# Etch contrast of a block copolymer from its atom counts

A self-assembled diblock copolymer film becomes a mask when the domains of one block, A, are etched away while those of the other block, B, remain. The **etch rate** $R$ of a block is the speed at which its surface recedes along the film normal, counted positive for removal. The **etch contrast** is

$$S=\frac{R_A}{R_B}.$$

At each prompt marked **Predict**, write down your answer before reading on.

## 1. Conventions and premises

A repeat unit contains $N_C$ carbon, $N_H$ hydrogen and $N_O$ oxygen atoms and no other element. Its total atom count, hydrogen included, is

$$N=N_C+N_H+N_O .$$

Chain ends are not counted. The model rests on five premises.

1. **Ion-driven removal.** Singly charged ions of one energy arrive at normal incidence with a constant flux $\Gamma$ (ions per area and time), the same on both blocks. Neutral species from the gas neither etch nor deposit, and removed atoms do not return.
2. **Steady surface layer.** The ions alter a surface layer whose thickness and composition are taken as constant from the start of the etch. Beneath it lies unaltered polymer with $n$ atoms per volume, all elements counted.
3. **Routes of departure.** Each oxygen atom leaves together with one carbon atom, as CO. Hydrogen leaves without carbon. The carbon that oxygen does not take is called *free carbon*, and we require $N_C>N_O$ so that there is some.
4. **Free carbon sets the pace.** Each incident ion removes on average $Y$ free carbon atoms. CO and hydrogen leave as fast as they are supplied and use none of the ion dose.
5. **Equal yields and densities.** The yield $Y$ and the atom density $n$ are the same for both blocks.

## 2. Balance the atoms in the surface layer

Move with the receding surface. In this frame, unaltered polymer enters the surface layer from below at speed $R$, and etch products leave through the top.

> **Predict.** The layer may be richer in carbon than the polymer beneath it. In what proportions do carbon, hydrogen and oxygen leave?

A fraction $N_i/N$ of the atoms in the polymer belongs to element $i$, so this element enters the layer with flux $nRN_i/N$. Let $\sigma_i$ be its number of atoms per area in the layer and $\Phi_i$ its outgoing flux, summed over all products. Conservation of atoms gives

$$\frac{d\sigma_i}{dt}=\frac{nR}{N}N_i-\Phi_i .$$

By premise 2 the left side vanishes, so

$$\Phi_i=\frac{nR}{N}N_i . \tag{1}$$

The elements leave in the proportions of the repeat unit, whatever the composition of the layer. The common factor $nR/N$ is the number of repeat units consumed per area and time.

## 3. Solve for the etch rate

> **Predict.** Carbon leaves by two routes and oxygen by one. Which combination of their balances eliminates the unknown CO flux?

By premises 3 and 4, the outgoing carbon flux is the free-carbon flux $Y\Gamma$ plus the CO flux $\Phi_{\mathrm{CO}}$, while the outgoing oxygen flux is $\Phi_{\mathrm{CO}}$. Equation (1) for the three elements becomes

$$\frac{nR}{N}N_C=Y\Gamma+\Phi_{\mathrm{CO}},\qquad \frac{nR}{N}N_O=\Phi_{\mathrm{CO}},\qquad \frac{nR}{N}N_H=\Phi_H .$$

Subtracting the oxygen balance from the carbon balance removes the CO flux:

$$\frac{nR}{N}\,(N_C-N_O)=Y\Gamma .$$

Write $D=N_C-N_O$ for the number of free carbon atoms per repeat unit. Since $D>0$, we may divide by it:

$$R=\frac{Y\Gamma}{n}\,\Omega,\qquad \Omega=\frac{N}{N_C-N_O}. \tag{2}$$

The ratio $\Omega$ is the **Ohnishi parameter**. The remaining balances give $\Phi_{\mathrm{CO}}=Y\Gamma N_O/D$ and $\Phi_H=Y\Gamma N_H/D$, and they place no further condition on $R$.

> **Predict.** Hydrogen uses none of the ion dose. Why does it still appear in the rate, through $N$?

Hydrogen counts toward the volume that is removed. A repeat unit occupies the volume $N/n$ and takes $D/Y$ ions to remove, so each ion removes the volume $YN/(nD)$. Put another way, $1/\Omega$ is the fraction of all atoms that are free carbon, and $n/\Omega$ is their number density. Etching to a depth $Rt$ in a time $t$ removes $(n/\Omega)Rt=Y\Gamma t$ of them per area, as premise 4 demands.

Multiplying all atom counts by a common factor leaves $\Omega$ unchanged. The rate therefore does not depend on the chain length or on how many monomers are grouped into one repeat unit.

## 4. Form the contrast

> **Predict.** Which of $\Gamma$, $Y$ and $n$ cancel from $R_A/R_B$ before premise 5 is used?

The flux cancels, by premise 1. Writing equation (2) for each block, with its own yield and density, gives

$$S=\frac{Y_A}{Y_B}\,\frac{n_B}{n_A}\,\frac{\Omega_A}{\Omega_B}.$$

Premise 5 sets the first two ratios to 1. In terms of the mass density $\rho$ and the mass $m$ of a repeat unit, $n=\rho N/m$, so it is this combination that the premise takes as equal in the two blocks. What remains is the **Ohnishi estimate** of the contrast, valid under premises 1 to 5:

$$\boxed{S_0=\frac{\Omega_A}{\Omega_B}=\frac{\left[N/(N_C-N_O)\right]_A}{\left[N/(N_C-N_O)\right]_B}} \tag{3}$$

From here on, label the blocks so that $\Omega_A>\Omega_B$. Two effects contribute to each Ohnishi parameter, as the factorisation

$$\Omega=\frac{N}{N_C}\cdot\frac{1}{1-N_O/N_C} \tag{4}$$

shows. The first factor measures the dilution of carbon by other atoms. The second measures the share of carbon that oxygen carries off.

## 5. Give the other atoms a cost

Now relax premise 4. Let each free carbon atom still use $1/Y$ ions, and let each of the other $N-D$ atoms of a repeat unit use $\varepsilon/Y$ ions. Take these costs as additive, with the same $\varepsilon$ in both blocks and $0\le\varepsilon\le1$.

> **Predict.** Does the contrast rise or fall with $\varepsilon$? What is it at $\varepsilon=1$?

The ion flux equals the flux of repeat units times the number of ions used per unit:

$$\Gamma=\frac{nR}{N}\,\frac{D+\varepsilon(N-D)}{Y}.$$

Solving for $R$ and substituting $N=\Omega D$ gives

$$R=\frac{Y\Gamma}{n}\,\frac{\Omega}{1+\varepsilon(\Omega-1)},\qquad S(\varepsilon)=S_0\,\frac{1+\varepsilon(\Omega_B-1)}{1+\varepsilon(\Omega_A-1)}. \tag{5}$$

In the quotient rule the terms of the numerator that contain $\varepsilon$ cancel, leaving

$$\frac{dS}{d\varepsilon}=-\,S_0\,\frac{\Omega_A-\Omega_B}{\left[1+\varepsilon(\Omega_A-1)\right]^2}<0 .$$

The contrast falls steadily from $S_0$ at $\varepsilon=0$ to 1 at $\varepsilon=1$, where all atoms cost the same. Within this family of models, equation (3) is the upper bound on the contrast.

## 6. Turn contrast into mask height

Take pure A and B domains with vertical walls that run through a film of initial thickness $h_0$. Each domain recedes vertically at its own rate, without lateral etching or shadowing. The A domains clear at the time $t_c=h_0/R_A$. The etch stops at $t=(1+f)\,t_c$, where $f\ge0$ is the **overetch fraction**.

> **Predict.** At fixed $f$, does a higher ion flux leave more of block B, less, or the same amount?

The remaining height is

$$h_B=h_0-R_B(1+f)\frac{h_0}{R_A}=h_0\left(1-\frac{1+f}{S}\right), \tag{6}$$

for $1+f\le S$. The flux has cancelled, so raising it shortens the etch and leaves the same height.

Suppose the next transfer step needs a mask height of at least $h_{\min}$, with $0<h_{\min}<h_0$. Solving $h_B\ge h_{\min}$ for $f$ gives the process window

$$0\le f\le f_{\max}=S\left(1-\frac{h_{\min}}{h_0}\right)-1 . \tag{7}$$

Solving the same inequality for $S$ gives the contrast required at a chosen overetch:

$$S\ge S_{\mathrm{req}}=\frac{1+f}{1-h_{\min}/h_0}. \tag{8}$$

If $S_{\mathrm{req}}\le S_0$, the falling function $S(\varepsilon)$ reaches $S_{\mathrm{req}}$ at one value $\varepsilon^*$. Equation (5) gives the linear condition $S_0[1+\varepsilon^*(\Omega_B-1)]=S_{\mathrm{req}}[1+\varepsilon^*(\Omega_A-1)]$, whose solution is

$$\varepsilon^*=\frac{S_0-S_{\mathrm{req}}}{S_{\mathrm{req}}(\Omega_A-1)-S_0(\Omega_B-1)}. \tag{9}$$

## 7. Numerical illustration: PS-b-PMMA in an argon-rich plasma

Let A be poly(methyl methacrylate), PMMA, with repeat unit $\mathrm{C_5H_8O_2}$. Let B be polystyrene, PS, with repeat unit $\mathrm{C_8H_8}$. The plasma is modelled as a source of $\mathrm{Ar^+}$ ions obeying premise 1.

> **Predict.** Count the atoms. Which block recedes faster, and by what factor?

| Block | $N$ | $N_C$ | $N_O$ | $D$ | $\Omega$ |
|---|---|---|---|---|---|
| PMMA | 15 | 5 | 2 | 3 | 5 |
| PS | 16 | 8 | 0 | 8 | 2 |

By equation (3), PMMA recedes faster in the model, with $S_0=5/2$, that is, a contrast of **2.5**. Equation (4) splits this into a factor $3/2$ from the dilution of carbon and a factor $5/3$ from its removal as CO.

Take an ion current density $J$ of 10 A/m², so that the flux $\Gamma=J/e$, with $e$ the elementary charge, is 6.24 × 10¹⁵ cm⁻² s⁻¹. Assume a yield $Y$ of 0.5 and an atom density $n$ of 1.0 × 10²³ cm⁻³ for both blocks. The rates and times below rest on these assumed parameters and belong to the model. The rate scale $Y\Gamma/n$ is 0.312 nm/s.

Let the film be 40 nm thick, the overetch fraction be 0.2, and the required mask height be 16 nm. Equation (8) then calls for a contrast of at least 2.

> **Predict.** Is this requirement met at $\varepsilon=0$? Is it still met at an assumed relative cost $\varepsilon$ of 0.1?

For these blocks, equation (5) reads $S=\tfrac52(1+\varepsilon)/(1+4\varepsilon)$. Equations (5) to (7) give the following values, with each etch timed from its own clearing time.

| Quantity | $\varepsilon$ = 0 | $\varepsilon$ = 0.1 |
|---|---|---|
| PMMA rate (nm/s) | 1.56 | 1.11 |
| PS rate (nm/s) | 0.624 | 0.567 |
| Contrast $S$ | 2.50 | 1.96 |
| Clearing time $t_c$ (s) | 25.6 | 35.9 |
| Total etch time (s) | 30.8 | 43.1 |
| Remaining PS height (nm) | 20.8 | 15.6 |
| Largest overetch $f_{\max}$ | 0.500 | 0.179 |

At the Ohnishi contrast, the remaining PS height of 20.8 nm exceeds the required 16 nm. With the assumed cost for the other atoms, the remaining 15.6 nm falls short. By equation (9), the model mask meets the requirement for $\varepsilon$ up to 0.0909.

The plot below shows the contrast of equation (5) over the whole range of $\varepsilon$, for PMMA with $\Omega_A$ = 5 and PS with $\Omega_B$ = 2. The curve starts at the Ohnishi estimate $S_0$ = 2.5 and falls most steeply there, so even a small cost for the other atoms removes much of the contrast. Beyond $\varepsilon^*$ it lies below $S_{\mathrm{req}}$ = 2.0, the contrast needed to keep 16 nm of the 40 nm film at an overetch fraction of 0.2.

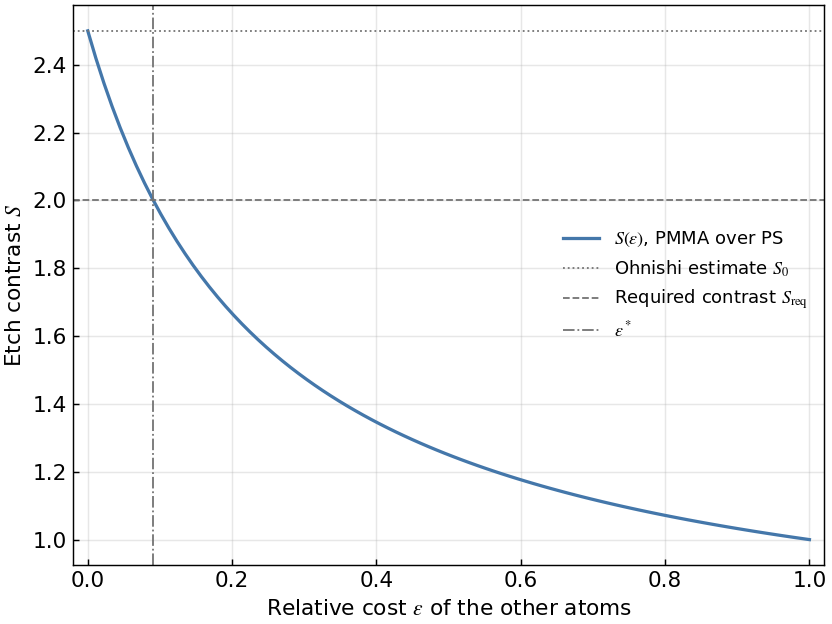

